\section*{Mixed-precision iterative refinement}

A linear system $Ax=b$ can be solved by factorising $A$ once in a short number format and then correcting the solution repeatedly, with residuals computed in a longer one. We derive a bound on how fast the error falls, the level down to which that fall is guaranteed, and the cost. At each question marked \textbf{Predict}, write down an answer before reading on.

\subsection*{1. Premises and algorithm}

Absolute values of vectors and matrices, and inequalities between them, are taken entry by entry. The vector norm is $\|v\|=\max_j|v_j|$, and the matrix norm is the largest row sum of absolute values. Hence $\|BC\|\le\|B\|\,\|C\|$, and $|B|\le C$ implies $\|B\|\le\|C\|$. We use four premises.

\begin{description}
\item[P1.] The real $n\times n$ matrix $A$ is nonsingular and $b\ne0$. Both are the data as stored in the working format, and errors are measured against $x=A^{-1}b$.
\item[P2.] A binary format with $t$ significand bits has unit roundoff $2^{-t}$. The factorisation uses $u_f$, the working format $u$ and the residuals $u_r$, with $u_r\le u\le u_f$. Conversion to a longer format changes no value.
\item[P3.] Each operation and conversion is rounded to nearest, without overflow or underflow. The result is the true value times $1+\delta$, and equally the true value divided by $1+\delta'$, where $|\delta|$ and $|\delta'|$ are at most the unit roundoff.
\item[P4.] Gaussian elimination runs to completion with nonzero pivots, any row interchanges having been applied to $A$ and $b$ beforehand. Also $(3n+2)u_f\le1/10$.
\end{description}

Define three condition numbers:
\begin{equation}
\kappa(A)=\|A^{-1}\|\,\|A\|,\quad
\mathrm{cond}(A)=\big\||A^{-1}||A|\big\|,\quad
\mathrm{cond}(A,x)=\frac{\big\||A^{-1}||A||x|\big\|}{\|x\|}.
\end{equation}
The product rule for norms gives $\mathrm{cond}(A,x)\le\mathrm{cond}(A)\le\kappa(A)$.

The algorithm rounds $A$ to $A_f$ in precision $u_f$ and factorises it in that precision. Call the computed factors $L$ (unit lower triangular) and $U$ (upper triangular). Starting from $x_0=0$, pass $i=0,1,\dots$ has three steps:
\begin{enumerate}
\item Compute the residual $b-Ax_i$ in precision $u_r$, and call the result $r_i$.
\item Round $r_i$ to precision $u_f$ and solve $LUd_i=r_i$ by forward and back substitution in that precision.
\item Form $x_{i+1}=x_i+d_i$ in precision $u$.
\end{enumerate}
The first pass is thus a plain solve with the factors. Write $e_i=x_i-x$ for the error and $\varepsilon_i=\|e_i\|/\|x\|$ for the relative forward error, so that $\varepsilon_0=1$.

\subsection*{2. Counting roundings}

\textbf{Predict.} A number passes through $k$ roundings of unit roundoff $v$. How far from 1 can the accumulated factor be?

Each factor $(1+\delta)^{\pm1}$ lies between $1-v$ and $(1-v)^{-1}$. Bernoulli's inequality gives $(1-v)^k\ge1-kv$. For $kv<1$ the product therefore lies between $1-kv$ and $(1-kv)^{-1}$, and can be written as
\begin{equation}\label{gam}
1+\theta,\qquad|\theta|\le\gamma_k=\frac{kv}{1-kv}.
\end{equation}
Replacing both denominators by the smaller $1-(j+k)v$, taken positive, shows that $\gamma_j+\gamma_k\le\gamma_{j+k}$. We write $\gamma_k^f$ for $v=u_f$ and $\gamma_k^r$ for $v=u_r$.

\subsection*{3. What the low-precision solve delivers}

Every entry of $L$ and $U$, and every component in a substitution, comes from an expression of the form
\begin{equation}
y=\Big(s_0-\sum_{k=1}^{m-1}a_kp_k\Big)\Big/p_m,\qquad m\le n,
\end{equation}
with $p_m=1$ where no division is needed.

\textbf{Predict.} Can all the rounding errors in $y$ be moved onto the products, leaving $s_0$ untouched?

They can, by using both forms of P3. The computed partial results obey $s_k=[s_{k-1}-a_kp_k(1+\xi_k)]/(1+\delta_k)$, and the division gives $y=s_{m-1}/[p_m(1+\delta_m)]$. Solve each relation for the earlier partial result and substitute backwards:
\begin{equation}\label{unroll}
s_0=\sum_{k=1}^{m-1}a_kp_k(1+\xi_k)\prod_{j<k}(1+\delta_j)
+y\,p_m\prod_{j\le m}(1+\delta_j).
\end{equation}
No term carries more than $n$ rounding factors.

In the elimination, $s_0$ is an entry $(A_f)_{jk}$ and the terms on the right are the products $L_{jl}U_{lk}$. Passing from $A_f$ back to $A$ adds one factor to each. With \eqref{gam},
\begin{equation}\label{fact}
|A-LU|\le\gamma^f_{n+1}W,\qquad W=|L||U|.
\end{equation}

In the substitutions, $s_0$ is a component of the right-hand side. If $\tilde r$ is the rounded residual, \eqref{unroll} says that $(L+\Delta L)y=\tilde r$ and $(U+\Delta U)d_i=y$, where each entry of the perturbed triangles is the original entry times at most $n$ factors. The rounding of the residual itself reads $r_i=(I+D)\tilde r$, with $D$ diagonal and $|D|\le u_fI$. Together these give
\begin{equation}\label{solve}
M_id_i=r_i,\qquad M_i=(I+D)(L+\Delta L)(U+\Delta U).
\end{equation}

\textbf{Predict.} How many roundings separate $M_i$ from $A$?

Each product $L_{jl}U_{lk}$ in $M_i$ carries at most $2n+1$ factors, so $|M_i-LU|\le\gamma^f_{2n+1}W$. Adding \eqref{fact} gives
\begin{equation}\label{back}
M_i=A+\Delta A_i,\qquad|\Delta A_i|\le\gamma^f_{3n+2}W.
\end{equation}
The computed correction solves a system with a perturbed matrix. The perturbation may change from pass to pass, but its bound does not.

\subsection*{4. The contraction}

For this section, suppose that steps 1 and 3 are free of rounding.

\textbf{Predict.} Every correction comes from a perturbed matrix. Does that leave a permanent error of order $u_f$ in the solution?

The residual is $r_i=Ax-Ax_i=-Ae_i$. By \eqref{solve} and \eqref{back},
\begin{equation}\label{G}
e_{i+1}=e_i-M_i^{-1}Ae_i=G_ie_i,\qquad
G_i=I-M_i^{-1}A=M_i^{-1}\Delta A_i.
\end{equation}
The perturbation multiplies the current error and adds no constant to it. If the $G_i$ have norms below a common bound less than 1, the error tends to zero, and the answer is no.

To bound $G_i$, put $K_i=A^{-1}\Delta A_i$, so that $M_i=A(I+K_i)$. From \eqref{back},
\begin{equation}\label{eta}
\|K_i\|\le\eta=\gamma^f_{3n+2}\big\||A^{-1}|W\big\|.
\end{equation}
For $\eta<1$ the Neumann series for $(I+K_i)^{-1}$ converges, so $M_i$ is invertible and $G_i=(I+K_i)^{-1}K_i=K_i-K_i^2+K_i^3-\cdots$. Taking norms term by term,
\begin{equation}\label{phi}
\|G_i\|\le\phi=\frac{\eta}{1-\eta}.
\end{equation}
The requirement $\phi<1$ is equivalent to $\eta<1/2$.

We can bracket $\eta$ by condition numbers. Equation \eqref{fact} gives $|A|\le(1+\gamma^f_{n+1})W$, which supplies a lower bound. The product rule supplies an upper bound in terms of the growth of the factors, $g=\|W\|/\|A\|$:
\begin{equation}\label{bracket}
\frac{\gamma^f_{3n+2}}{1+\gamma^f_{n+1}}\,\mathrm{cond}(A)
\le\eta\le\gamma^f_{3n+2}\,g\,\kappa(A).
\end{equation}

\subsection*{5. Rounding in the residual and the update}

\textbf{Predict.} As $x_i$ approaches $x$, the true residual tends to zero. Does the bound on its rounding error tend to zero too?

It does not, because it is set by the terms being subtracted. A component of the residual starts from $b_j$ and subtracts $n$ products. Each term meets at most one multiplication and $n$ subtractions, so
\begin{equation}
r_i=-Ae_i+f_i,\qquad|f_i|\le\gamma^r_{n+1}\big(|b|+|A||x_i|\big).
\end{equation}
Now $|b|=|Ax|\le|A||x|$ and $|x_i|\le|x|+|e_i|$, so the bracket is at most $2|A||x|+|A||e_i|$. Multiply by $|A^{-1}|$, take norms and divide by $\|x\|$:
\begin{equation}\label{res}
\frac{\|A^{-1}f_i\|}{\|x\|}\le
\gamma^r_{n+1}\big[2\,\mathrm{cond}(A,x)+\mathrm{cond}(A)\,\varepsilon_i\big].
\end{equation}

Let $z_i=x_i+d_i-x$ be the error before the update is rounded. With $d_i=M_i^{-1}(-Ae_i+f_i)$, and $M_i^{-1}=(I-G_i)A^{-1}$ from \eqref{G},
\begin{equation}\label{z}
z_i=G_ie_i+(I-G_i)A^{-1}f_i,\qquad
\|z_i\|\le\phi\|e_i\|+(1+\phi)\|A^{-1}f_i\|.
\end{equation}

\textbf{Predict.} Step 3 adds one more rounding. Is its error multiplied by a condition number?

It is not, since it is committed directly on the solution. The step rounds the vector $x+z_i$, so $e_{i+1}=z_i+h_i$ with $|h_i|\le u|x+z_i|$. Hence
\begin{equation}\label{upd}
\|e_{i+1}\|\le(1+u)\|z_i\|+u\|x\|.
\end{equation}
Insert \eqref{res} into \eqref{z}, insert the result into \eqref{upd}, and collect the terms that contain $\varepsilon_i$:
\begin{equation}\label{rec}
\varepsilon_{i+1}\le\rho\,\varepsilon_i+\beta,
\end{equation}
where
\begin{equation}\label{rho}
\rho=(1+u)\big[\phi+(1+\phi)\gamma^r_{n+1}\,\mathrm{cond}(A)\big]
\end{equation}
and
\begin{equation}\label{beta}
\beta=2(1+u)(1+\phi)\gamma^r_{n+1}\,\mathrm{cond}(A,x)+u.
\end{equation}
Both increase with $\eta$, so any upper bound on $\eta$ below 1 may be used in its place.

\subsection*{6. Rate and floor}

\textbf{Predict.} Where does the bound \eqref{rec} level off? Which of the three precisions sets the rate, and which set the level?

Apply \eqref{rec} $k$ times from $\varepsilon_0=1$. For $\rho<1$ the geometric sum gives
\begin{equation}\label{main}
\varepsilon_k\le\rho^k+\beta\,\frac{1-\rho^k}{1-\rho}
\le\rho^k+\varepsilon_*,\qquad\varepsilon_*=\frac{\beta}{1-\rho}.
\end{equation}
This is the main result, valid under P1--P4 with $\eta<1/2$ and $\rho<1$. We call $\varepsilon_*$ the floor. If $\varepsilon_*<1$, the decaying term reaches it after
\begin{equation}\label{steps}
k_*=\left\lceil\frac{\ln\varepsilon_*}{\ln\rho}\right\rceil
\end{equation}
passes, and from then on $\varepsilon_k\le2\varepsilon_*$.

To read off the rate, keep first order in the unit roundoffs. Equations \eqref{phi}, \eqref{bracket} and \eqref{rho} then bound $\rho$ by $[(3n+2)g\,u_f+(n+1)u_r]\,\kappa(A)$. Since $u_r\le u_f$, to this order
\begin{equation}
\rho\le c(n)\,\kappa(A)\,u_f,\qquad c(n)=(3n+2)g+n+1.
\end{equation}
The coefficient $c(n)$ depends on the growth $g$ as well as on $n$.

To the same order the floor is $2(n+1)u_r\,\mathrm{cond}(A,x)+u$. For a bound that includes all orders, suppose $\rho\le1/4$. Equation \eqref{rho} gives $(1+u)\phi\le\rho$, so $(1+u)(1+\phi)\le1+u+\rho$. Premises P2 and P4 imply $u\le1/20$ and $(n+1)u_r\le1/10$. The coefficient of $(n+1)u_r\,\mathrm{cond}(A,x)$ in $\varepsilon_*$ is therefore at most
\begin{equation}
\frac{2(1+u+\rho)}{(1-\rho)[1-(n+1)u_r]}
\le\frac{2\,(1+\frac1{20}+\frac14)}{\frac34\cdot\frac9{10}}<4,
\end{equation}
and so
\begin{equation}\label{floor}
\varepsilon_*\le4(n+1)u_r\,\mathrm{cond}(A,x)+\frac{u}{1-\rho},
\qquad\frac{u}{1-\rho}\le\frac43u.
\end{equation}
The factorisation precision thus governs the bound on the rate. Once $\rho\le1/4$, the floor has a bound that contains $u_r$ and $u$ but not $u_f$. With $u_r=u$ that bound is of order $nu\,\mathrm{cond}(A,x)$. With residuals so precise that $4(n+1)u_r\,\mathrm{cond}(A,x)\le u$, it is at most $7u/3$.

\textbf{Predict.} These are upper bounds, which a particular run may undercut. Could a sharper argument remove the term of order $u$?

Take $n=1$, $A=3$ and $b=1$. Numbers with $t$ bits between $1/4$ and $1/2$ are the multiples of $2^{-t-1}$, and $2^{t+1}/3$ lies at distance $1/3$ from the nearest integer. Every stored iterate therefore differs from $x=1/3$ by at least $2^{-t-1}/3$, a relative error of $u/2$. No general bound can do without a term of this order.

\subsection*{7. Cost}

Count each addition, subtraction, multiplication and division as one operation, treat $A$ as dense, and leave conversions and pivot searches out of the count.

\textbf{Predict.} Which parts of the algorithm grow as $n^3$, and in which precision do they run?

An elimination stage with $m$ rows below the pivot needs $m$ divisions for the multipliers. It then needs one multiplication and one subtraction for each of $m^2$ entries. The factorisation takes
\begin{equation}\label{cost}
N_f=\sum_{m=1}^{n-1}(m+2m^2)=\frac23n^3-\frac12n^2-\frac16n
\end{equation}
operations, all in precision $u_f$, and is done once.

In each pass, forward substitution takes $\sum_{j=1}^n2(j-1)=n^2-n$ operations. Back substitution takes the same number plus $n$ divisions, or $n^2$. The residual takes $2n^2$ in precision $u_r$, and the update takes $n$ in precision $u$. A pass therefore costs $4n^2$ operations.

If an operation takes a fixed time $\tau_f$, $\tau$ or $\tau_r$ in the respective format, the time for the factorisation and $k$ passes is
\begin{equation}
N_f\tau_f+k\big[(2n^2-n)\tau_f+2n^2\tau_r+n\tau\big].
\end{equation}
To leading order in $n$, the passes add a fraction $3k(1+\tau_r/\tau_f)/n$ to the time of the factorisation. All the cubic work is in the shortest format.

\subsection*{8. Illustration: diffuse functions on a water cluster}

Model a cluster of $n=$ 64 water molecules by a $4\times4\times4$ cubic grid of sites $\mathbf R_j$ with an assumed spacing $\ell=$ 3 \AA. Each site carries one normalised diffuse function
\begin{equation}
\chi_j(\mathbf r)=(2\alpha/\pi)^{3/4}e^{-\alpha|\mathbf r-\mathbf R_j|^2},
\end{equation}
with an assumed exponent $\alpha=$ 0.01 $a_0^{-2}$, where $a_0$ is the Bohr radius. The coefficients of the least-squares expansion of an orbital $\psi$ in these functions solve $Ax=b$, with the overlap matrix $A_{jk}=\int\chi_j\chi_k\,d^3r$ and $b_j=\int\chi_j\psi\,d^3r$. All numbers below belong to this model.

With $\mathbf P$ the midpoint of two sites,
\begin{equation}
|\mathbf r-\mathbf R_j|^2+|\mathbf r-\mathbf R_k|^2
=2|\mathbf r-\mathbf P|^2+\tfrac12|\mathbf R_j-\mathbf R_k|^2.
\end{equation}
The Gaussian integral about $\mathbf P$ cancels the normalisation and leaves $A_{jk}=\exp(-\alpha|\mathbf R_j-\mathbf R_k|^2/2)$. This separates along the three axes into a Kronecker product of $4\times4$ matrices:
\begin{equation}\label{kron}
A=T\otimes T\otimes T,\qquad T_{jk}=q^{(j-k)^2},\qquad q=e^{-\alpha\ell^2/2}.
\end{equation}
Here $q=$ 0.8515. Inverses, absolute values, products and row sums of Kronecker products are formed factor by factor. Inverting $T$ therefore gives $\kappa(A)=\kappa(T)^3=$ 1.08 × 10⁸ and $\mathrm{cond}(A)=\mathrm{cond}(T)^3=$ 9.03 × 10⁷. We take these as the condition numbers of the stored matrix, and replace $\mathrm{cond}(A,x)$ by $\mathrm{cond}(A)$ to cover every right-hand side.

The working format is double precision, with 53 bits and $u=$ 1.11 × 10⁻¹⁶.

\textbf{Predict.} Does the result guarantee convergence with a single-precision factorisation, which has 24 bits and $u_f=$ 5.96 × 10⁻⁸?

It does not. Already $\kappa(A)u_f=$ 6.42, and the lower bound in \eqref{bracket} gives $\eta\ge$ 1040, whatever the computed factors are. The condition $\eta<1/2$ fails.

\textbf{Predict.} A sufficient condition has failed. Can a perturbation of single-precision size really make the iteration diverge?

Let $\sigma=\mathrm{diag}(1,-1,1,-1)$ and $\Sigma=\sigma\otimes\sigma\otimes\sigma$. The problem $\sigma T\sigma v=\nu Tv$ has positive eigenvalues, the largest being $\nu=$ 337. Its eigenvector gives $V=v\otimes v\otimes v$ with $\Sigma A\Sigma V=\nu^3AV$. Choose $\Delta A=-\omega\Sigma A\Sigma$ with $0<\omega<\nu^{-3}$, so that $|\Delta A|=\omega|A|$ and $M=A+\Delta A$ is invertible. Then $MV=(1-\omega\nu^3)AV$, and \eqref{G} yields
\begin{equation}
GV=-\frac{\omega\nu^3}{1-\omega\nu^3}\,V.
\end{equation}
For $\omega=2/(3\nu^3)=$ 1.74 × 10⁻⁸, which is smaller than $u_f$, the eigenvalue is $-2$. With $b=AV$ the error starts at $-V$ and doubles in size at each pass. This perturbation lies within the bound that P3 allows for the conversion of $A$ alone. No argument based on those bounds can therefore guarantee convergence in single precision for this matrix.

\textbf{Predict.} About how many bits does the factorisation need for a guarantee?

We need an upper bound on $W$. Elimination on $T$ gives $T=L_T\Lambda L_T^{\mathsf T}$, with
\begin{equation}
L_T=\left(\begin{array}{cccc}
1&0&0&0\\
q&1&0&0\\
q^4&q(1+q^2)&1&0\\
q^9&q^4(1+q^2+q^4)&q(1+q^2+q^4)&1
\end{array}\right)
\end{equation}
and diagonal entries $\Lambda_j=\prod_{m=1}^{j}(1-q^{2m})$ for $j=0,\dots,3$, where $\Lambda_0=1$. No entry is negative. The unrounded factors of $A$ without interchanges are Kronecker products of $L_T$ and of $\Lambda L_T^{\mathsf T}$, so they satisfy $W=A$. For the computed factors we take $W\le wA$, with an assumed allowance $w=$ 2 for rounding. Then \eqref{eta} gives $\eta\le w\gamma^f_{3n+2}\,\mathrm{cond}(A)$. This bound is below $1/2$ when the number of bits $t_f$ of the factorisation satisfies
\begin{equation}
t_f>\log_2\big\{(3n+2)\,[1+2w\,\mathrm{cond}(A)]\big\}.
\end{equation}
The right-hand side is 36.03.

Two formats that meet this condition are an assumed model format of 40 bits and double precision. Combine each with residuals of $t_r$ bits, in double or in quadruple precision (113 bits). Equations \eqref{phi} and \eqref{rho}--\eqref{steps} give the following bounds.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t_f$&$t_r$&$\eta$&$\rho$&$\varepsilon_*$&$k_*$\\
\hline
40 & 53 & 0.0318 & 0.0329 & 1.39 × 10⁻⁶ & 4 \\
40 & 113 & 0.0318 & 0.0329 & 1.15 × 10⁻¹⁶ & 11 \\
53 & 53 & 3.89 × 10⁻⁶ & 4.54 × 10⁻⁶ & 1.30 × 10⁻⁶ & 2 \\
53 & 113 & 3.89 × 10⁻⁶ & 3.89 × 10⁻⁶ & 1.11 × 10⁻¹⁶ & 3 \\
\hline
\end{tabular}
\end{center}

Every row has $\rho<1/4$, so \eqref{floor} applies. By \eqref{cost} the factorisation takes 172704 operations, and each pass adds 16384. At fixed residual precision, lengthening the factorisation format reduces $k_*$ but changes the floor by less than a tenth. At fixed factorisation format, lengthening the residuals lowers the floor from about 1 × 10⁻⁶ to within a tenth of $u$. In this model, a 40-bit factorisation with quadruple-precision residuals solves the stored overlap system to a relative error of at most 2.3 × 10⁻¹⁶ in 11 passes.

A steady fall by a factor $\rho$ per pass gives way to a level floor in each curve of the figure, which shows the bound $\rho^k+\varepsilon_*(1-\rho^k)$ of \eqref{main} for the four rows of the table, drawn continuously in $k$ with $n=$ 64 and a working format of 53 bits. Curves with the same factorisation format start with nearly the same slope, while curves with the same residual format end at nearly the same level. With quadruple-precision residuals, the 40-bit factorisation needs more passes than the 53-bit one, but both bounds settle close to $u$.

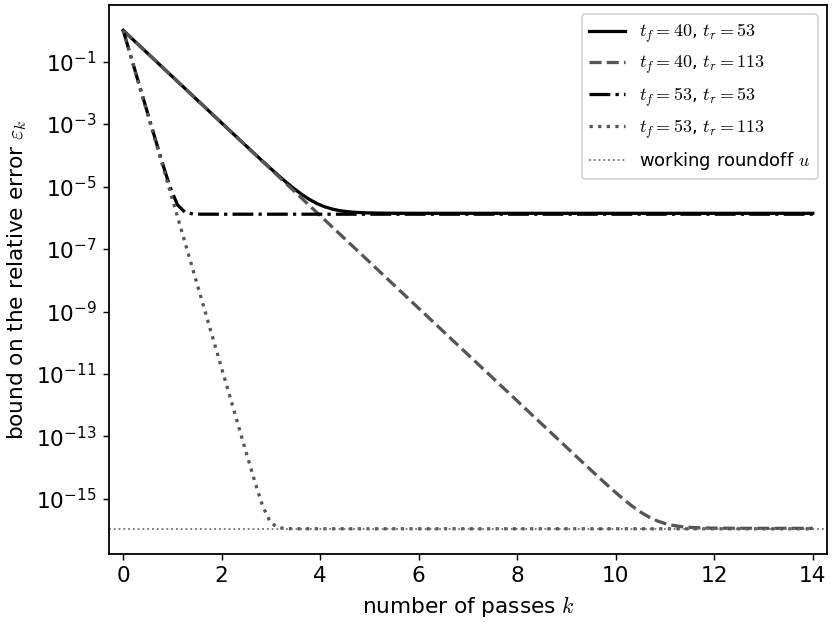

